Dear colleague,

Four adjacent hydroxyls on a model oxide row are enough to show how a bidentate precursor jams, and the same calculation, carried to an infinite row, gives the coverage 1 − e⁻² against which you can check your lattice kinetic Monte Carlo code.

The model has these rules. All sites start empty, meaning that every hydroxyl is unreacted. Each pair of neighbouring sites receives adsorption attempts at random times, independently of the other pairs, at the same rate k. An attempt succeeds if both sites are empty, and the molecule then stays on both for good. Nothing desorbs, hops or interacts beyond this blocking. Coverage θ is the fraction of sites occupied, and the row is jammed when no two neighbouring sites are empty.

Four sites by hand

With two sites the row always fills, and with three it always keeps one empty site. Four sites make the shortest row whose final coverage depends on chance. The first molecule lands on each of the three pairs with probability 1/3:

• on the middle pair: both end sites are stranded, so 2 sites stay empty;
• on either end pair: the other pair is still free and fills later, so 0 sites stay empty.

The mean number of empty sites is (1/3)·2 = 2/3, and the mean jamming coverage is

θ(4) = 1 − (2/3)/4 = 5/6 = 0.8333.

The same row by a route that extends

Let q(m) be the probability that the end site of an m-site row is still empty at time t. A single site has no partner, so q(1) = 1. For m ≥ 2, the end site fills at rate k times the probability that it and its neighbour are both empty. That requires two independent things: no attempt has yet been made on this pair, which has probability e^(−kt), and the neighbour is empty in the remaining row of m − 1 sites taken alone. Hence

dq(m)/dt = −k e^(−kt) q(m−1).

With s = 1 − e^(−kt), which runs from 0 to 1, this becomes dq(m)/ds = −q(m−1), with q(m) = 1 at s = 0. Integrating step by step gives

q(m) = Σ (−s)ʲ/j!, summed over j = 0 … m−1.

Now take site i of an n-site row. It belongs to a left part of i sites and a right part of n + 1 − i sites. As long as it is empty, the two parts cannot influence each other, and they share no pair. The probability that it is empty is therefore the product q(i) q(n+1−i).

At jamming s = 1, and q(1) … q(4) are 1, 0, 1/2 and 1/3. The four sites are then empty with probabilities 1/3, 0, 0 and 1/3. The sum is 2/3, as found by hand.

The infinite row

On a half-infinite row, removing the end site leaves another half-infinite row, so the equation closes on itself: dq/ds = −q, giving q = e^(−s). A site on the infinite line has such a half on each side and is empty with probability e^(−2s). Letting t → ∞ sets s = 1:

θ(∞) = 1 − e⁻² = 0.8647.

The rate k has dropped out: it sets how fast the row jams, not where. The four-site row contains the same exponential series, cut off by its ends, and its coverage lies 0.0313 below the infinite-row value.

What to compare with your simulation

Summing q(i) q(n+1−i) over all sites at s = 1, and collecting equal powers, gives the mean number of empty sites in an open row:

U(n) = Σ (n−j)(−2)ʲ/j!, summed over j = 0 … n−1.

For large n this approaches (n + 2)e⁻², because Σ (−2)ʲ/j! tends to e⁻² and Σ j(−2)ʲ/j! tends to −2e⁻². The two ends thus lower the coverage by about 2e⁻²/n. For an open row of 40 sites the expected mean is 0.8579, so a correct code should not return 1 − e⁻² there.

Periodic boundaries remove this end term. On a ring of n sites the first molecule leaves an open row of n − 2 sites, so the mean number left empty is U(n−2), which approaches n e⁻². The empty fraction then tends to e⁻² with no 1/n term. A ring of eight sites already gives θ = 0.8667, within 0.0020 of the infinite row.

The plot below shows the mean jamming coverage against the number of sites, for open rows from 4 sites and rings from 6 sites upwards. The rings settle on 1 − e⁻² by about ten sites, whereas the longer open rows follow the large-n form 1 − (1 + 2/n)e⁻² and are still visibly below the limit at 40 sites.

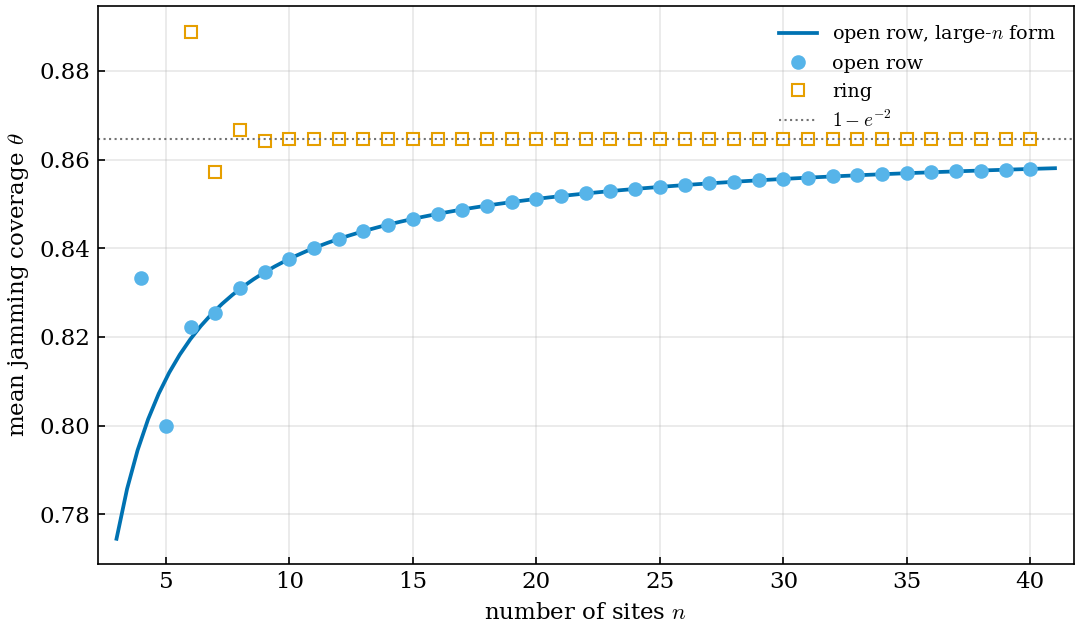

I would therefore run three checks, each averaged over many independent runs: the four-site open row against 5/6, which tests the event selection; the ring of eight sites against 0.8667, which also tests the periodic neighbour list, because without the pair that closes the ring it is an open row and gives 0.8310; and a long ring against 1 − e⁻².